# A lost factor 2 in the deflection function: hard-sphere backscattering of O₂ on O₂

## Model and conventions

**Lecturer:** The attempt you have brought is wrong. It takes the deflection function to be $d\eta/dl$, which is half its true value, and it ends with hard spheres that do not scatter backward. Let us fix the model and the conventions, so that we can check it line by line.

**Student:** I treat two O₂ molecules as structureless hard spheres in nonrelativistic motion. The potential is infinite when the distance $r$ between their centres is less than $a$, and zero beyond. The contact distance $a$ = 0.35 nm is an assumed parameter, so the numbers below belong to this model.

One molecule is $^{16}\mathrm{O}_2$, with its mass taken as 32 amu, and the other is $^{18}\mathrm{O}_2$, with 36 amu. They are distinguishable, so the amplitude is not symmetrised and backward scattering is distinct from forward scattering. The reduced mass is $\mu$ = 16.94 amu. With $k$ the wave number of the relative motion I choose $x\equiv ka$ = 50. This gives $k$ = 143 nm⁻¹ and a collision energy $E=\hbar^2k^2/2\mu$ = 25.2 meV.

**Lecturer:** All angles refer to the centre-of-mass frame. The scattering angle $\theta$ lies between $0$ and $\pi$. The deflection function $\Theta$ is the signed angle through which an orbit turns, positive for repulsion, so that $\theta=\Theta$ when $0\le\Theta\le\pi$. The phase shift $\eta_l$ is defined by the large-$r$ form of the reduced radial function, $u_l\propto\sin(kr-l\pi/2+\eta_l)$. The scattering amplitude is then

$$f(\theta)=\frac1k\sum_{l=0}^{\infty}(2l+1)\,e^{i\eta_l}\sin\eta_l\;P_l(\cos\theta),\tag{1}$$

and the differential cross section is $\sigma(\theta)=|f|^2$. We write $\lambda=l+\tfrac12$ and associate with each partial wave the angular momentum $\hbar\lambda$ and the impact parameter $b=\lambda/k$. What do you use for the phase shift?

**Student:** The JWKB phase. For a central potential $V(r)$ that falls off faster than $1/r$, the radial wave number with the Langer replacement $l(l+1)\to\lambda^2$ is

$$K(r)=\sqrt{k^2-\frac{2\mu V(r)}{\hbar^2}-\frac{\lambda^2}{r^2}}.$$

Outside the distance of closest approach $r_0$, the JWKB solution is $K^{-1/2}\sin\left(\int_{r_0}^rK\,dr'+\gamma\right)$. The constant is $\gamma=\pi/4$ at a simple turning point, where $K$ vanishes, and $\gamma=0$ at a hard wall, where $u_l$ vanishes. Comparison with the large-$r$ form gives

$$\eta(\lambda)=\lim_{R\to\infty}\left[\int_{r_0}^{R}K\,dr-kR\right]+\frac{\pi\lambda}{2}-\frac\pi4+\gamma.\tag{2}$$

Outside the sphere $K$ has the antiderivative $\sqrt{k^2r^2-\lambda^2}-\lambda\arccos(\lambda/kr)$, which approaches $kr-\pi\lambda/2$ at large $r$. For $\lambda<x$ the orbit reaches the wall, so $r_0=a$, $\gamma=0$ and

$$\eta(\lambda)=-\sqrt{x^2-\lambda^2}+\lambda\arccos\frac{\lambda}{x}-\frac\pi4.\tag{3}$$

For $\lambda>x$ the turning point $r_0=\lambda/k$ lies outside the sphere, and (2) gives $\eta=0$.

I also use the classical cross section. If $\Theta(b)$ is monotonic and lies between $0$ and $\pi$, the flux through the ring $2\pi b\,db$ goes into the solid angle $2\pi\sin\theta\,d\theta$, so

$$\sigma_{\rm cl}(\theta)=\frac{b}{\sin\theta\,|d\Theta/db|}.\tag{4}$$

## The wrong attempt

**Lecturer:** Equations (1) to (4) are sound. Now give the wrong part, with a W on each equation and a subscript w on each wrong quantity.

**Student:** In (1) I read $\sin\eta_l$ as an amplitude and $e^{i\eta_l}$ as the phase factor. At large $l$ the Legendre polynomial contains the factors $e^{\pm il\theta}$. Neighbouring terms add in phase where $\eta_l-l\theta$ is stationary, so I identify the deflection function as

$$\Theta_{\rm w}=\frac{d\eta}{dl}.\qquad\text{(wrong)}\tag{W1}$$

When I differentiate (3), the square root gives $+\lambda/\sqrt{x^2-\lambda^2}$, and the derivative of the arccosine gives the same term with a minus sign. What remains is

$$\Theta_{\rm w}=\arccos\frac{\lambda}{x}=\arccos\frac ba.\qquad\text{(wrong)}\tag{W2}$$

Hence $b=a\cos\theta$ and $|db/d\theta|=a\sin\theta$. Inserting these in (4), I find

$$\sigma_{\rm w}(\theta)=\begin{cases}a^2\cos\theta,&0<\theta\le\pi/2,\\[2pt]0,&\pi/2<\theta\le\pi.\end{cases}\qquad\text{(wrong)}\tag{W3}$$

But I checked this result. It is nowhere negative, it has the dimension of an area, and its integral is the geometric cross section:

$$2\pi a^2\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\pi a^2.$$

How can a formula with a lost factor 2 give the right classical total?

## The symptom

**Lecturer:** Because that total does not depend on the deflection function. Multiply (4) by $2\pi\sin\theta\,d\theta$ and you recover $2\pi b\,|db|$. The integral is therefore $\int_0^a2\pi b\,db=\pi a^2$ for any monotonic assignment of angles to impact parameters. Your check counts the orbits that hit the sphere, and it says nothing about where they go.

Look at a single orbit instead. What does (W2) give for a head-on collision?

**Student:** At $b=0$ it gives $\Theta_{\rm w}=\pi/2$.

**Lecturer:** That is the symptom. At $b=0$ the angular momentum is zero, so the relative motion stays on one straight line. The wall cannot be crossed, so the motion reverses, and the deflection is $\pi$. Your formula sends the pair off at a right angle, although no force acts across the line of approach. Since $\pi/2$ is the largest value of (W2), it also leaves the whole backward hemisphere empty.

**Student:** That is a classical objection, and I started from a wave amplitude. Could the partial waves not cancel in the backward hemisphere?

**Lecturer:** We can sum them without the JWKB approximation. Outside the sphere the radial wave function is proportional to $j_l(kr)\cos\eta_l-y_l(kr)\sin\eta_l$. Here $j_l$ and $y_l$ are the spherical Bessel functions, with $y_0(z)=-\cos z/z$. The wave function vanishes at $r=a$, so

$$\tan\eta_l=\frac{j_l(x)}{y_l(x)},\qquad e^{i\eta_l}\sin\eta_l=\frac{j_l(x)}{y_l(x)-i\,j_l(x)}.\tag{5}$$

Insert this in (1) and sum up to $l$ = 70. The result is 3.067 Å² at $\theta=2\pi/3$ and 3.064 Å² at $\theta=\pi$, per unit solid angle. Ten more partial waves change the second value by less than one part in a million. Your formula gives zero at both angles, so it contradicts the wave calculation too.

## The faulty line

**Student:** Then I suspect the variable. I differentiated with respect to $l$, and the Langer replacement calls for $\lambda$.

**Lecturer:** The two differ by a constant, so $d/dl=d/d\lambda$. Your differentiation of (3) is right, and so is your use of (4). The faulty line is (W1), and the fault enters where you call $\sin\eta_l$ an amplitude.

A stationary-phase argument requires the amplitude to vary slowly compared with the phase factor. By your own derivative, $\eta$ changes by about $\arccos(\lambda/x)$ from one partial wave to the next. At $b=a/2$ that is $\pi/3$, so $\sin\eta_l$ runs through a full period in about six partial waves. It oscillates as fast as $e^{i\eta_l}$ does, and its oscillation has to be counted in the phase:

$$e^{i\eta}\sin\eta=\frac{e^{2i\eta}-1}{2i}.\tag{6}$$

The right side contains a constant and a term with phase $2\eta$. It has no term with phase $\eta$, so the stationary point you used belongs to no term of the sum.

**Student:** But the radial function is shifted by $\eta$, by definition. Why should the scattering see twice that?

**Lecturer:** Put $z=kr-l\pi/2$ and split the standing wave into travelling waves:

$$\sin(z+\eta)=\frac{e^{-i\eta}}{2i}\left[e^{2i\eta}e^{iz}-e^{-iz}\right].$$

The incoming part is shifted by $-\eta$ and the outgoing part by $+\eta$. The incident beam fixes the incoming part, so the common factor $e^{-i\eta}$ goes into the normalisation, and the outgoing part carries $e^{2i\eta}$. In (2) the same fact appears as an integral that covers the path between $r_0$ and infinity once, whereas the collision covers it twice, inward and outward.

## The mended derivation

**Student:** I want to see the factor come out of the orbit itself, without fitting it to the head-on case.

**Lecturer:** Differentiate the general phase (2) at fixed energy. The lower limit contributes $-K(r_0)\,dr_0/d\lambda$. This vanishes at a simple turning point because $K(r_0)=0$, and at a hard wall because $r_0$ does not depend on $\lambda$. The constant $\gamma$ drops out, and $\partial K/\partial\lambda=-\lambda/(r^2K)$. Thus

$$\frac{d\eta}{d\lambda}=\frac\pi2-\int_{r_0}^{\infty}\frac{\lambda\,dr}{r^2K(r)}.\tag{7}$$

On the classical orbit the angular velocity is $\hbar\lambda/\mu r^2$ and the radial speed is $\hbar K/\mu$. Their ratio is the integrand in (7). The integral is therefore the polar angle $\varphi_0$ swept out between closest approach and infinity.

The whole orbit sweeps out $2\varphi_0$, and an undeflected straight line sweeps out $\pi$. The deflection is $\Theta=\pi-2\varphi_0$, while (7) reads $d\eta/d\lambda=\pi/2-\varphi_0$. Hence

$$\boxed{\;\Theta(\lambda)=2\,\frac{d\eta}{d\lambda}\;}\tag{8}$$

**Student:** For the hard sphere that gives

$$\Theta=2\arccos\frac{\lambda}{x}=\pi-2\arcsin\frac ba,\qquad\frac{d\Theta}{d\lambda}=-\frac{2}{\sqrt{x^2-\lambda^2}}.\tag{9}$$

This is mirror reflection at the angle of incidence $\arcsin(b/a)$, with $\Theta=\pi$ head-on and $\Theta=0$ at grazing incidence. Do the phase shifts (5) have the same slope?

**Lecturer:** Take the two partial waves on either side of $\lambda=x/2$, which have $l$ = 24 and $l$ = 25. Computed from (5), the phase of $e^{2i\eta_l}$ advances between them by 120.02°. Equation (9) gives 120.00° at that point, and (W2) gives 60.00°.

**Student:** I still borrowed (4) from classical mechanics. If the sum (1) supplied another factor 2, it would change the cross section again.

**Lecturer:** Then we derive (4) from the sum. Insert (6) in (1). By the completeness of the Legendre polynomials, $\sum_l(2l+1)P_l(\cos\theta)$ is a distribution concentrated at $\theta=0$. For $\theta\ne0$ the constant in (6) therefore drops out, leaving

$$f(\theta)=\frac1{ik}\sum_{l=0}^\infty\lambda\,e^{2i\eta_l}P_l(\cos\theta),\tag{10}$$

where the sum is understood with a convergence factor that is removed at the end. For $\lambda\sin\theta\gg1$ we use the asymptotic Legendre function

$$P_l(\cos\theta)\simeq\sqrt{\frac{2}{\pi\lambda\sin\theta}}\,\cos\left(\lambda\theta-\frac\pi4\right).$$

Write the cosine as two exponentials and replace $\eta_l$ by the JWKB phase. The Poisson summation formula turns the sum over $l$ into a sum of integrals over $\lambda$:

$$f\simeq\frac{1}{ik\sqrt{2\pi\sin\theta}}\sum_{m=-\infty}^{\infty}(-1)^m\int_0^\infty\sqrt\lambda\,\left(e^{i\Phi_+}+e^{i\Phi_-}\right)e^{2\pi im\lambda}\,d\lambda,$$

$$\Phi_\pm=2\eta(\lambda)\pm\left(\lambda\theta-\frac\pi4\right).$$

By (8), an integrand has a stationary phase where $\Theta(\lambda)\pm\theta+2\pi m=0$.

**Student:** That is an infinite set of conditions. Which do you keep?

**Lecturer:** For the hard sphere $0\le\Theta\le\pi$, and we take $0<\theta<\pi$. With the upper sign, $\Theta+\theta$ lies strictly between $0$ and $2\pi$, so no $m$ works. With the lower sign, $\Theta-\theta$ lies strictly between $-\pi$ and $\pi$, so $m=0$. Since (9) is monotonic, there is one stationary point $\lambda_0$, fixed by $\Theta(\lambda_0)=\theta$. The partial waves that add in phase are those around the classical orbit.

The stationary-phase approximation keeps the neighbourhood of this point. With $\Theta'=d\Theta/d\lambda$ evaluated at $\lambda_0$,

$$\Phi_-\simeq2\eta(\lambda_0)-\lambda_0\theta+\frac\pi4+\frac12\Theta'\,(\lambda-\lambda_0)^2.$$

The factor 2 has now entered twice, in the position of the stationary point and in the curvature $2\,d^2\eta/d\lambda^2=\Theta'$. Take $\sqrt\lambda$ out of the integral at $\lambda_0$ and use the Fresnel integral for $\Theta'<0$,

$$\int_{-\infty}^{\infty}e^{i\Theta's^2/2}\,ds=\sqrt{\frac{2\pi}{|\Theta'|}}\;e^{-i\pi/4}.$$

The factors $\sqrt{2\pi}$ cancel, as do the phases $\pm\pi/4$, and

$$f(\theta)\simeq\frac1{ik}\sqrt{\frac{\lambda_0}{\sin\theta\,|\Theta'|}}\;e^{i[2\eta(\lambda_0)-\lambda_0\theta]}.\tag{11}$$

Take the squared modulus and use $\lambda=kb$, so that $d\Theta/d\lambda=k^{-1}\,d\Theta/db$. At the stationary point,

$$\boxed{\;|f|^2\simeq\frac{\lambda}{k^2\sin\theta\,|d\Theta/d\lambda|}=\frac{b}{\sin\theta\,|d\Theta/db|}\;}\tag{12}$$

This is the classical cross section (4), with no further factor.

**Student:** Then (9) gives $\lambda_0=x\cos(\theta/2)$ and $|\Theta'|=2/[x\sin(\theta/2)]$. The quantity under the root in (11) is

$$\frac{x^2\cos(\theta/2)\sin(\theta/2)}{2\sin\theta}=\frac{x^2}{4}.$$

By (3), the phase is $2\eta(\lambda_0)-\lambda_0\theta=-2x\sin(\theta/2)-\pi/2$. So the mended result is

$$f(\theta)\simeq-\frac a2\,e^{-2ika\sin(\theta/2)},\qquad\sigma(\theta)\simeq\frac{a^2}{4}.\tag{13}$$

The cross section is isotropic, and in our model it equals 3.062 Å² per unit solid angle. What are the premises of this result?

**Lecturer:** We used $x\gg1$ for the JWKB phase and $\lambda_0\sin\theta\gg1$ for the Legendre function. We used a single stationary point with $\Theta'\neq0$. In extending the Fresnel integral over all $s$, we also took its width $\Delta\lambda=|\Theta'|^{-1/2}$ to be small compared with the distances $\lambda_0$ and $x-\lambda_0$ to the ends of the range of (3).

At $\theta=2\pi/3$ both distances equal 25, while $\Delta\lambda$ = 4.65 and $\lambda_0\sin\theta$ = 21.7. There the complex amplitude (13) differs from the partial-wave sum by less than three per cent of its modulus. As $\theta\to0$, the distance $x-\lambda_0$ goes to zero, so the forward direction lies outside the premises.

**Student:** So does the backward direction, where $\lambda_0\sin\theta$ goes to zero. You rejected my formula because of the head-on collision, and your derivation does not cover it.

**Lecturer:** That angle needs its own step. Go back to (10) and use $P_l(-1)=(-1)^l$ in place of the asymptotic form. Expand (3) about $\lambda=0$, with $\pi\lambda-\pi/2=l\pi$:

$$2\eta=-2x+l\pi-\frac{\lambda^2}{x}-\frac{\lambda^4}{12x^3}-\dots$$

The factor $e^{il\pi}$ cancels the alternating sign of $P_l(-1)$. This cancellation is the statement $\Theta(0)=\pi$ in terms of waves. With half the phase, successive terms would still turn by a right angle against each other.

The remaining phase is stationary at $\lambda=0$, over a range of order $\sqrt x$. In that range the quartic term is of order $1/x$, and the phase step between neighbours is of order $1/\sqrt x$. To leading order for large $x$ we drop the quartic term and replace the sum by an integral:

$$f(\pi)\simeq\frac{e^{-2ix}}{ik}\lim_{\epsilon\to0^+}\int_0^\infty\lambda\,e^{-(\epsilon+i/x)\lambda^2}\,d\lambda=\frac{e^{-2ix}}{ik}\,\frac{x}{2i}=-\frac a2\,e^{-2ika}.$$

So (13) holds at $\theta=\pi$ as well. There too it differs from the partial-wave sum by less than three per cent of its modulus.

## The size of the error

**Student:** Since I lost a factor 2, can I repair my cross section by rescaling it?

**Lecturer:** No, because you also assigned the wrong orbit to each angle. For $\theta<\pi/2$ you used $b=a\cos\theta$ in place of $a\cos(\theta/2)$, and $|db/d\theta|=a\sin\theta$ in place of $\tfrac12a\sin(\theta/2)$. The ratio of the wrong cross section to the mended one is

$$\frac{\sigma_{\rm w}}{\sigma}=\frac{\cos\theta}{\cos(\theta/2)}\cdot\frac{2\sin\theta}{\sin(\theta/2)}=4\cos\theta.$$

For $\theta>\pi/2$ the ratio is zero, and no constant factor can change that. Here are the three calculations at $ka$ = 50, in Å² per unit solid angle.

| $\theta$ | Wrong, (W3) | Mended, (13) | Partial waves, (1) with (5) |
|---|---|---|---|
| $\pi/3$ | 6.125 | 3.062 | 3.183 |
| $\arccos\frac14$ | 3.062 | 3.062 | 3.104 |
| $2\pi/3$ | 0 | 3.062 | 3.067 |
| $\pi$ | 0 | 3.062 | 3.064 |

At $2\pi/3$ and at $\pi$ the partial-wave cross section agrees with $a^2/4$ to within one per cent. Your result is twice the mended one at $\pi/3$, and it misses the entire signal at the two backward angles.

The scattering angle $\theta$ runs along the horizontal axis of the plot, which shows (W3) and (13) as curves and the four partial-wave values of the table as points, for $a$ = 0.35 nm and $ka$ = 50. The points stay close to the constant $a^2/4$. Your curve crosses that level once, falls to zero at a right angle, and stays there throughout the backward hemisphere.

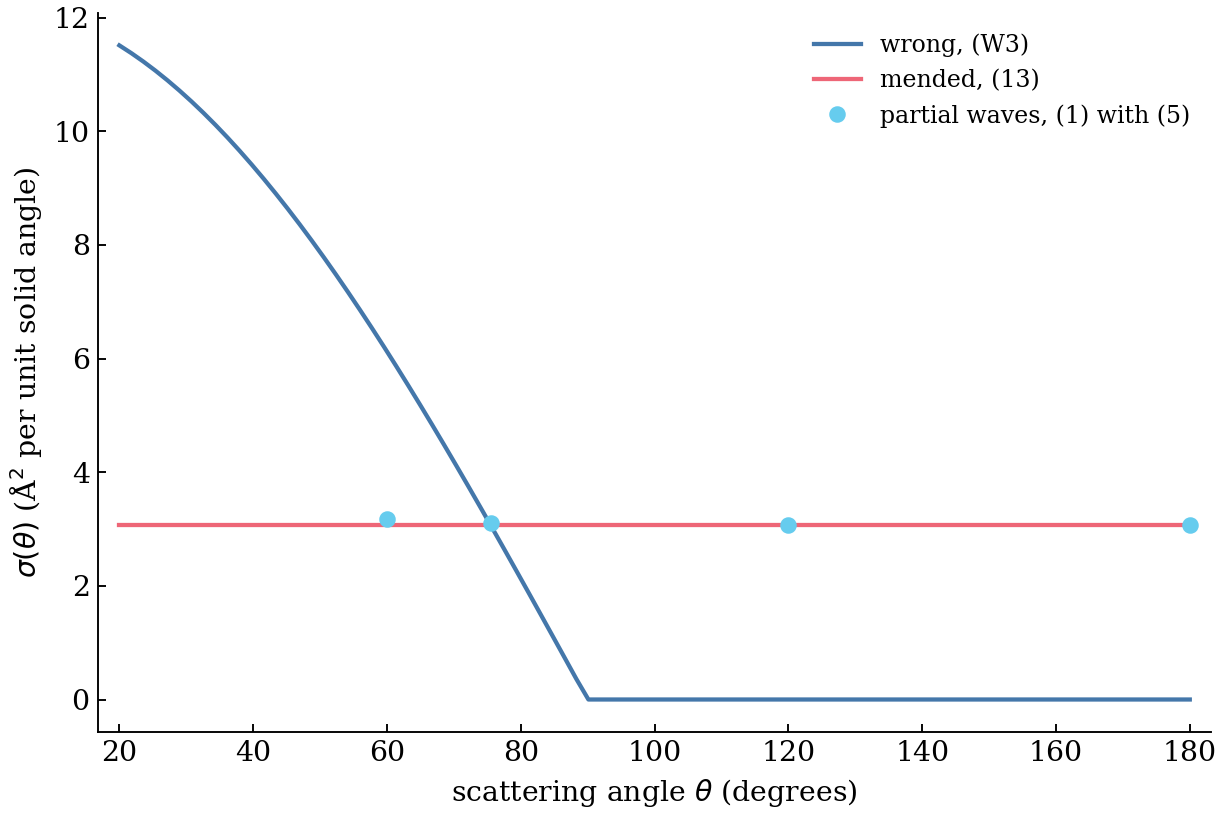

**Student:** In the second row, at 75.5°, my formula agrees with yours, because $4\cos\theta=1$ there. A check at that angle would have passed, just as the check of the classical total did. Is there an integrated quantity that exposes the slip?

**Lecturer:** Take one that weights the angles unequally, and compare the two classical distributions. The isotropic value $a^2/4$ puts $\pi a^2/2$ = 19.2 Å² into the backward hemisphere. That is half of all the orbits that hit the sphere, and (W3) puts none there.

The momentum-transfer cross section, $Q_{\rm m}=\int(1-\cos\theta)\,\sigma\,d\Omega$, also shows it. The mended distribution gives

$$Q_{\rm m}=\frac{\pi a^2}{2}\int_0^\pi(1-\cos\theta)\sin\theta\,d\theta=\pi a^2,$$

whereas yours gives

$$Q_{\rm m,w}=2\pi a^2\int_0^{\pi/2}(1-\cos\theta)\cos\theta\,\sin\theta\,d\theta=\frac{\pi a^2}{3}.$$

**Student:** For the model O₂ pair that is 12.8 Å² in place of 38.5 Å². So writing $\Theta=d\eta/dl$ halves every deflection angle, makes the classical momentum-transfer cross section too small by a factor 3, and replaces a backscattering cross section of 3.06 Å² per unit solid angle by zero.